Quartet terms of a 3d⁵ ion: Mn²⁺

PROBLEM

Model the free Mn²⁺ ion by the single configuration 3d⁵ outside closed shells. All d electrons share one radial function, and the Coulomb repulsion among them is the interaction that splits the terms; spin-orbit coupling and external fields are set to zero. The Racah parameters, quoted as energy/(hc), have the assumed values B = 900 cm⁻¹ and C = 3400 cm⁻¹.

(a) Derive the excitation energies of the quartet terms above ⁶S in terms of B and C.
(b) Evaluate them in cm⁻¹ and eV.
(c) With B fixed, which values of C give the order ⁴G < ⁴P < ⁴D < ⁴F?

SOLUTION

Step 1. Count the states

The ⁶S determinant with M_S = 5/2 has one spin-up electron in each orbital m = 2, 1, 0, −1, −2. Take the electron from m and put it, spin down, into m′. This gives 25 determinants with M_S = 3/2 and M_L = m′ − m.

Pause: how many of them have each value of M_L from 4 down to 0? Which terms follow?

There is one with M_L = 4, and each step down to M_L = 0 adds one more, so each L from 4 to 0 occurs once. The L = 0 state is the M_S = 3/2 component of ⁶S. The other four terms are ⁴G, ⁴F, ⁴D and ⁴P.

Step 2. Energy of one spin flip

Let J(m,n) and K(m,n) be the Coulomb and exchange integrals. A pair with parallel spins contributes J − K, a pair with opposite spins J. The one-electron and core energies are the same for all these determinants and cancel. The flip m → m′ therefore costs

ΔE = Σ(n≠m) J(m′,n) − Σ(n≠m) [J(m,n) − K(m,n)].

Pause: what simplifies if both sums are extended to all n?

The sums Σₙ J(m,n) and X = Σₙ K(m,n) do not depend on m, because the five orbitals together are rotationally invariant. Since J(m,m) = K(m,m), what remains is

ΔE(m → m′) = X − J(m,m′).

Step 3. Coulomb integrals

With Slater integrals F(k),

J(m,n) = F(0) + a₂(m)a₂(n)F(2) + a₄(m)a₄(n)F(4),

where aₖ(m) is the average of the Legendre polynomial Pₖ(cos θ) over |Y₂ₘ|². For |m| = 2, 1, 0 these averages are

a₂ = −2/7, 1/7, 2/7
a₄ = 1/21, −4/21, 6/21.

The Racah parameters are defined by A = F(0) − F(4)/9, B = F(2)/49 − 5F(4)/441 and C = 5F(4)/63. Labelling J by |m| and |n|:

J₂₂ = A + 4B + 2C
J₂₁ = A − 2B + C
J₂₀ = A − 4B + C
J₁₁ = A + B + 2C
J₁₀ = A + 2B + C
J₀₀ = A + 4B + 3C

Step 4. Diagonal sums

The trace of the energy matrix at a given M_L equals the sum of the energies of all terms with L ≥ M_L. Let D(M) be the sum of J(m,m+M) over the 5 − M allowed m:

D(4) = J₂₂
D(3) = 2J₂₁
D(2) = 2J₂₀ + J₁₁
D(1) = 2J₂₁ + 2J₁₀
D(0) = 2J₂₂ + 2J₁₁ + J₀₀

Each J contains A once, so D(M) = (5 − M)A + d(M) with

d(4) = 4B + 2C
d(3) = −4B + 2C
d(2) = −7B + 4C
d(1) = 4C
d(0) = 14B + 11C.

Subtracting neighbouring traces, with D(5) = 0, gives

E(L) = X − D(L) + D(L+1).

Pause: X is still unknown. Which term has an excitation energy that you know already?

It is ⁶S, with E(0) = 0. Hence X = D(0) − D(1) = A + 14B + 7C, and

⁴G: E(4) = 10B + 5C
⁴F: E(3) = 22B + 7C
⁴D: E(2) = 17B + 5C
⁴P: E(1) = 7B + 7C.

The same X gives the repulsion energy of ⁶S. For each m, Σ(n≠m) [J(m,n) − K(m,n) − A] = 7C + A − X = −14B, so the repulsion energy summed over the ten pairs is 35B less than ten times A.

Step 5. Numbers

Pause: ⁴P has the smallest coefficient of B. Is it the lowest quartet?

⁴G: 10 × 900 cm⁻¹ + 5 × 3400 cm⁻¹ = 26000 cm⁻¹
⁴P: 7 × 900 cm⁻¹ + 7 × 3400 cm⁻¹ = 30100 cm⁻¹
⁴D: 17 × 900 cm⁻¹ + 5 × 3400 cm⁻¹ = 32300 cm⁻¹
⁴F: 22 × 900 cm⁻¹ + 7 × 3400 cm⁻¹ = 43600 cm⁻¹

Multiplication by hc gives 3.22 eV, 3.73 eV, 4.00 eV and 5.41 eV, in the same order. The lowest quartet of the model is ⁴G: its smaller coefficient of C outweighs its larger coefficient of B.

Step 6. The order of the terms

Subtract neighbouring energies:

E(⁴P) − E(⁴G) = 2C − 3B, positive if C > 3B/2
E(⁴D) − E(⁴P) = 10B − 2C, positive if C < 5B
E(⁴F) − E(⁴D) = 5B + 2C, positive for positive B and C.

At B = 900 cm⁻¹ the required order holds for

1350 cm⁻¹ < C < 4500 cm⁻¹.

The assumed C = 3400 cm⁻¹ lies inside this range.

The four quartet energies above ⁶S are compared in the plot as C varies, with B fixed at 900 cm⁻¹. The ⁴P line rises more steeply than those of ⁴G and ⁴D, crossing ⁴G at C = 1350 cm⁻¹ and ⁴D at C = 4500 cm⁻¹. Between these two marked values the terms have the required order, while ⁴F is the highest over the whole range shown.

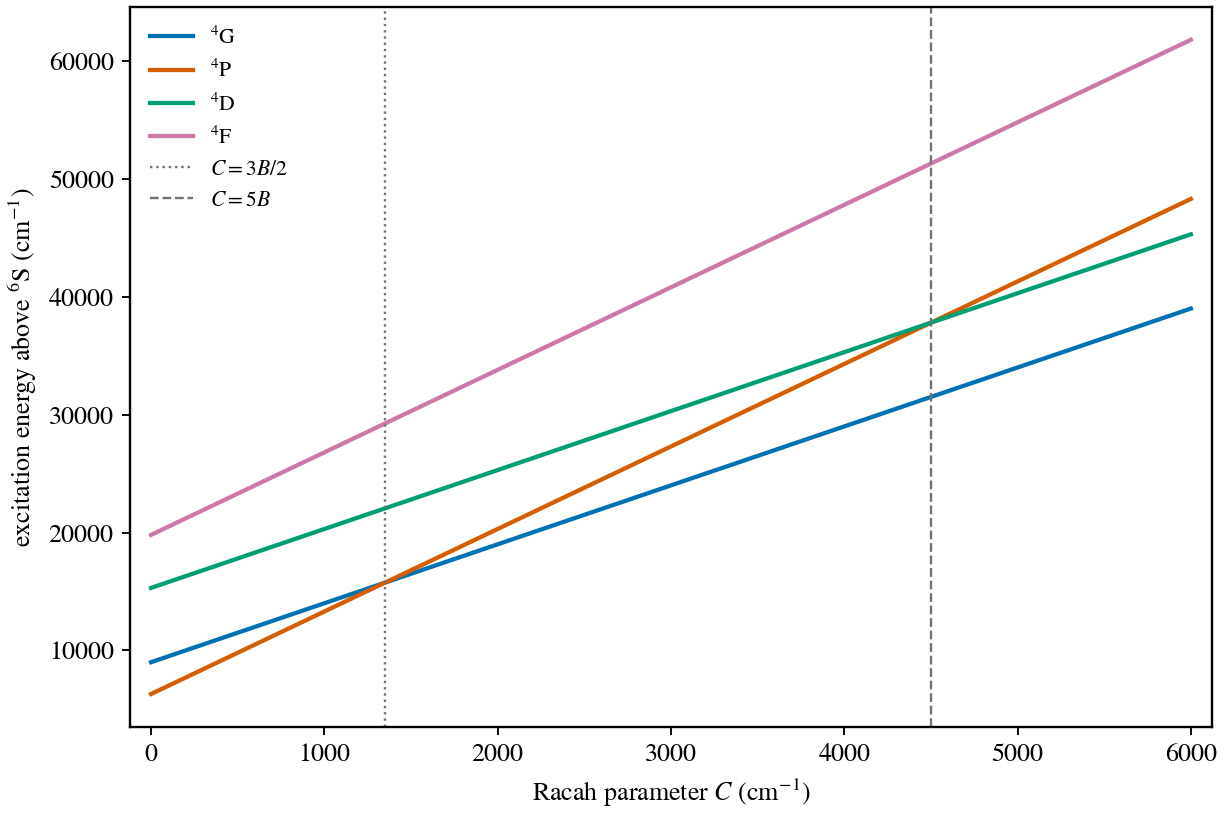

